\section{Sign of the correlation energy and weight of the reference: a two-site model}

\subsection{General statement}

Let $H$ be a Hermitian Hamiltonian on the finite-dimensional space of $N$-electron states built from a fixed orbital basis. Its distinct eigenvalues are $E_0<E_1<E_2<\dots$, and the lowest one belongs to a single normalised state $\Psi_0$. Three sets of normalised Slater determinants are used as references. In restricted Hartree--Fock (RHF, closed shell, $N$ even) every occupied spatial orbital holds an $\uparrow$ and a $\downarrow$ electron. In unrestricted Hartree--Fock (UHF) every spin orbital is purely $\uparrow$ or purely $\downarrow$, with no further condition. In general Hartree--Fock (GHF) each spin orbital may mix both spins. The energies $E_{\mathrm{RHF}}$, $E_{\mathrm{UHF}}$ and $E_{\mathrm{GHF}}$ are the global minima of $\langle\Phi|H|\Phi\rangle$ over these sets.

Each set contains the preceding one, and all lie in the set of normalised $N$-electron states, over which the minimum is $E_0$. Hence
\begin{equation}
E_{\mathrm{RHF}}\ \ge\ E_{\mathrm{UHF}}\ \ge\ E_{\mathrm{GHF}}\ \ge\ E_0 .
\label{eq:order}
\end{equation}
L\"owdin's correlation energy relative to the reference $X$ is $E_{\mathrm{corr}}^{X}=E_0-E_X$. By \eqref{eq:order} it is never positive, and its magnitude does not increase from RHF to UHF to GHF.

The energy also restricts the wavefunction. Let $w_k$ be the weight of a normalised $\Phi$ in the eigenspace of $E_k$, so that $w_0=|\langle\Phi|\Psi_0\rangle|^2$ and $\sum_k w_k=1$. With $E_\Phi=\langle\Phi|H|\Phi\rangle$,
\begin{equation}
E_\Phi-E_0=\sum_{k\ge1}w_k\,(E_k-E_0).
\label{eq:sum}
\end{equation}
Suppose $\Phi\neq\Psi_0$ up to a phase, and let $E_1^{\Phi}$ be the lowest level above $E_0$ with non-zero weight in $\Phi$. Every contributing term in \eqref{eq:sum} has $E_k-E_0\ge E_1^{\Phi}-E_0$, which gives the Eckart bound
\begin{equation}
1-|\langle\Phi|\Psi_0\rangle|^2\ \le\ \frac{E_\Phi-E_0}{E_1^{\Phi}-E_0}.
\label{eq:eckart}
\end{equation}
Equality holds if and only if $\Phi$ has no weight above $E_1^{\Phi}$. The level $E_1^{\Phi}$ depends on the reference, and the model below shows what this dependence does.

\subsection{The model and its exact levels}

Two electrons in a single spatial orbital form one determinant, so $E_0=E_{\mathrm{RHF}}$ and there is no correlation energy. Two spatial orbitals are therefore the smallest basis in which two electrons can be correlated. Take a model of two neighbouring donor sites in a doped semiconductor, with one orthonormal orbital per site, hopping amplitude $t>0$ and on-site repulsion $U>0$:
\begin{equation}
H=-t\sum_{\sigma}\left(a^\dagger_{1\sigma}a_{2\sigma}+a^\dagger_{2\sigma}a_{1\sigma}\right)
+U\sum_{i=1}^{2}n_{i\uparrow}n_{i\downarrow}.
\end{equation}
The site energy is the zero of energy. Write $|ij\rangle=a^\dagger_{i\uparrow}a^\dagger_{j\downarrow}|0\rangle$. In the order $|11\rangle,|12\rangle,|21\rangle,|22\rangle$ the Hamiltonian matrix is
\begin{equation}
\mathbf H=\begin{pmatrix}U&-t&-t&0\\-t&0&0&-t\\-t&0&0&-t\\0&-t&-t&U\end{pmatrix}.
\end{equation}
The combinations
\begin{equation}
|c\rangle=\tfrac{1}{\sqrt2}(|12\rangle+|21\rangle),\qquad
|i\rangle=\tfrac{1}{\sqrt2}(|11\rangle+|22\rangle)
\end{equation}
are the covalent and the even ionic singlet. They are coupled by $\langle i|H|c\rangle=-2t$. The odd ionic singlet $|o\rangle=(|11\rangle-|22\rangle)/\sqrt2$ is an eigenstate with energy $U$. The state $|T_0\rangle=(|12\rangle-|21\rangle)/\sqrt2$ has energy zero, and so do the other two triplet components, in which both electrons have the same spin.

With $\Delta=\sqrt{U^2+16t^2}$, the $2\times2$ block of $|c\rangle$ and $|i\rangle$ has the eigenvalues
\begin{equation}
E_0=\frac{U-\Delta}{2},\qquad E_+=\frac{U+\Delta}{2}.
\end{equation}
Since $E_0<0<U<E_+$, the ground level is non-degenerate and the triplet is the first excited level. The two singlets are
\begin{equation}
\Psi_0=\cos\eta\,|c\rangle+\sin\eta\,|i\rangle,\qquad
\Psi_+=-\sin\eta\,|c\rangle+\cos\eta\,|i\rangle,
\end{equation}
where $0<\eta<\pi/4$ and
\begin{equation}
\cos^2\eta=\frac12\left(1+\frac U\Delta\right),\qquad \sin2\eta=\frac{4t}{\Delta}.
\end{equation}

\subsection{Restricted reference: the bound is an equality}

Up to a phase, a normalised spatial orbital has the site amplitudes $(\cos\theta,\,e^{i\varphi}\sin\theta)$ with $0\le\theta\le\pi/2$. Double occupation gives
\begin{equation}
E(\theta,\varphi)=-2t\sin2\theta\cos\varphi+U\left(1-\tfrac12\sin^22\theta\right).
\end{equation}
For fixed $\theta$ this is lowest at $\varphi=0$, and it then decreases as $\sin2\theta$ grows. The minimum lies at $\theta=\pi/4$:
\begin{equation}
E_{\mathrm{RHF}}=\frac U2-2t,\qquad
\Phi_{\mathrm{RHF}}=\tfrac{1}{\sqrt2}(|c\rangle+|i\rangle).
\end{equation}
Therefore
\begin{equation}
E_{\mathrm{corr}}^{\mathrm{RHF}}=-\frac{\Delta-4t}{2}<0,\qquad
1-w_0=\frac12\left(1-\frac{4t}{\Delta}\right).
\end{equation}
This determinant overlaps with $\Psi_0$ and $\Psi_+$ and with no other level, so $E_1^{\Phi}=E_+$. The right side of \eqref{eq:eckart} is $(\Delta-4t)/(2\Delta)$, which equals $1-w_0$ for every $U>0$.

\subsection{Unrestricted and general references}

Let the $\uparrow$ orbital be $(\cos\theta,\sin\theta)$ and the $\downarrow$ orbital $(\sin\theta,\cos\theta)$. With $s=\sin2\theta$ and $0\le\theta\le\pi/4$ the determinant and its energy are
\begin{equation}
\Phi_s=\tfrac{1}{\sqrt2}\left(|c\rangle+s\,|i\rangle+\sqrt{1-s^2}\,|T_0\rangle\right),\qquad
E(s)=\frac U2s^2-2ts .
\label{eq:uhf}
\end{equation}
For $U\le2t$ the minimum on $0\le s\le1$ is at $s=1$, the RHF determinant. For $U>2t$ it is at $s=2t/U$, with energy $-2t^2/U$.

No determinant lies lower, even when its spin orbitals mix $\uparrow$ and $\downarrow$. To prove this, let $\phi$ and $\chi$ be two orthonormal spin orbitals and $\Phi=a^\dagger_\phi a^\dagger_\chi|0\rangle$. Its covalent amplitude is
\begin{equation}
\langle c|\Phi\rangle=\tfrac{1}{\sqrt2}\left(
\phi_{1\uparrow}\chi_{2\downarrow}-\phi_{2\downarrow}\chi_{1\uparrow}
+\phi_{2\uparrow}\chi_{1\downarrow}-\phi_{1\downarrow}\chi_{2\uparrow}\right).
\end{equation}
The bracket pairs the four components of $\chi$ with the four components of $\phi$, up to order and sign. By the Cauchy--Schwarz inequality its magnitude is at most 1, so $|\langle c|\Phi\rangle|\le1/\sqrt2$. With $y=|\langle i|\Phi\rangle|$, and because the triplets have zero energy,
\begin{align}
E_\Phi&=U\left(y^2+|\langle o|\Phi\rangle|^2\right)-4t\,\mathrm{Re}\left(\langle c|\Phi\rangle^*\langle i|\Phi\rangle\right)\nonumber\\
&\ge Uy^2-2\sqrt2\,t\,y
=U\left(y-\frac{\sqrt2\,t}{U}\right)^2-\frac{2t^2}{U}\ \ge\ -\frac{2t^2}{U}.
\end{align}
For $U>2t$ the determinant in \eqref{eq:uhf} reaches this limit. For $U\le2t$, use that the energy of a fixed determinant is linear in $U$. It is at least $-2t$ at $U=0$, where $-2t$ is the exact ground energy, and at least $-t$ at $U=2t$. Linear interpolation gives $E_\Phi\ge U/2-2t$. Altogether
\begin{equation}
E_{\mathrm{GHF}}=E_{\mathrm{UHF}}=
\begin{cases}U/2-2t=E_{\mathrm{RHF}}, & U\le2t,\\[2pt] -2t^2/U<E_{\mathrm{RHF}}, & U>2t.\end{cases}
\end{equation}
The strict inequality follows from $E_{\mathrm{RHF}}+2t^2/U=(U-2t)^2/(2U)$.

Now let $U>2t$ and $s=2t/U$. The weights of $\Phi_s$ are
\begin{equation}
w_0=\tfrac12(\cos\eta+s\sin\eta)^2,\quad
w_T=\tfrac12(1-s^2),\quad
w_+=\tfrac12(s\cos\eta-\sin\eta)^2 .
\label{eq:weights}
\end{equation}
Since $w_T>0$, the relevant excited level is the triplet, $E_1^{\Phi}=0$, and the Eckart bound reads
\begin{equation}
1-w_0\ \le\ \frac{E_{\mathrm{UHF}}-E_0}{-E_0}=\frac{3U-\Delta}{4U}.
\label{eq:uhfbound}
\end{equation}
From \eqref{eq:sum}, the right side exceeds the left by $w_+E_+/|E_0|$. This excess is positive, because $\tan\eta=|E_0|/(2t)=4t/(\Delta+U)<2t/U=s$ makes $w_+>0$. The bound is strict here.

\subsection{Numbers}

Take the assumed model parameters $t=10$ meV and $U=50$ meV, which satisfy $U>2t$. The exact ground energy is $E_0=-7.02$ meV, and the upper singlet lies at $E_+=57.0$ meV. The UHF column refers to $\Phi_s$ with $s=2t/U$, which is also a GHF minimum.

\begin{center}
\begin{tabular}{lcc}
\hline
 & RHF & UHF \\
\hline
$E_\Phi$ (meV) & $5$ & $-4$ \\
$E_{\mathrm{corr}}$ (meV) & $-12.0$ & $-3.02$ \\
$E_1^{\Phi}$ (meV) & $57.0$ & $0$ \\
$w_0$ & $0.8123$ & $0.5789$ \\
$1-w_0$ & $0.1877$ & $0.4211$ \\
Eckart bound & $0.1877$ & $0.4298$ \\
\hline
\end{tabular}
\end{center}

The choice of $E_1^{\Phi}$ matters in both columns. If the upper singlet were used for the UHF determinant, the right side of \eqref{eq:eckart} would be $0.0471$. This is smaller than the actual $1-w_0$, so the inequality would be false. If the triplet were used for the RHF determinant, the right side would be $1.71$. That inequality is true but carries no information, since a weight cannot exceed 1.

\subsection{Comparison with the general statement}

The model realises the ordering \eqref{eq:order} with $E_{\mathrm{UHF}}=E_{\mathrm{GHF}}$ throughout and with $E_{\mathrm{RHF}}>E_{\mathrm{UHF}}$ for $U>2t$. Both correlation energies are negative for every $U>0$. For UHF with $U>2t$ this follows from $\Delta<3U$ in \eqref{eq:uhfbound}.

A lower reference energy does not imply a larger overlap with the ground state. In \eqref{eq:weights} the weight $w_0$ increases with $s$. The RHF determinant, with $s=1$, therefore has a larger $w_0$ than the UHF determinant for every $U>2t$, although its energy is higher. UHF lowers the energy by admitting the triplet, which costs less energy than the upper singlet but is orthogonal to $\Psi_0$.

Does the reference with the lower energy also have the larger overlap with the ground state? The plot shows $w_0$ for the RHF and UHF determinants against $U/t$, the only parameter on which these weights depend. The curves coincide up to $U=2t$; beyond this point the UHF weight lies below the RHF weight, although UHF has the lower energy there.

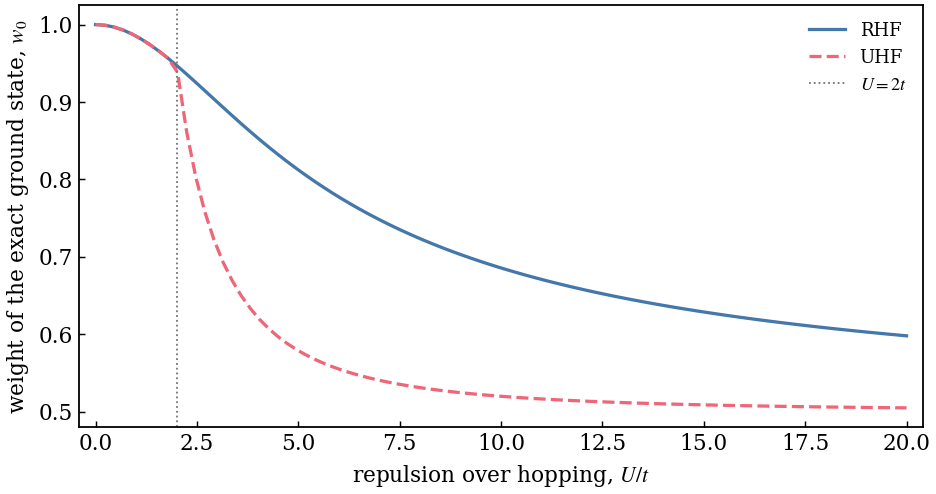

The limit $U/t\to\infty$ at fixed $t$ separates energy and overlap completely. There $E_{\mathrm{UHF}}$ and $E_0$ both tend to zero, so $E_{\mathrm{corr}}^{\mathrm{UHF}}\to0$. At the same time $\eta\to0$ and $s\to0$, so $w_0\to1/2$. The Eckart bound \eqref{eq:uhfbound} also tends to $1/2$, because the gap $-E_0$ closes in proportion to the correlation energy. A small correlation energy thus guarantees a large reference weight when it is small compared with the gap $E_1^{\Phi}-E_0$ of that same reference.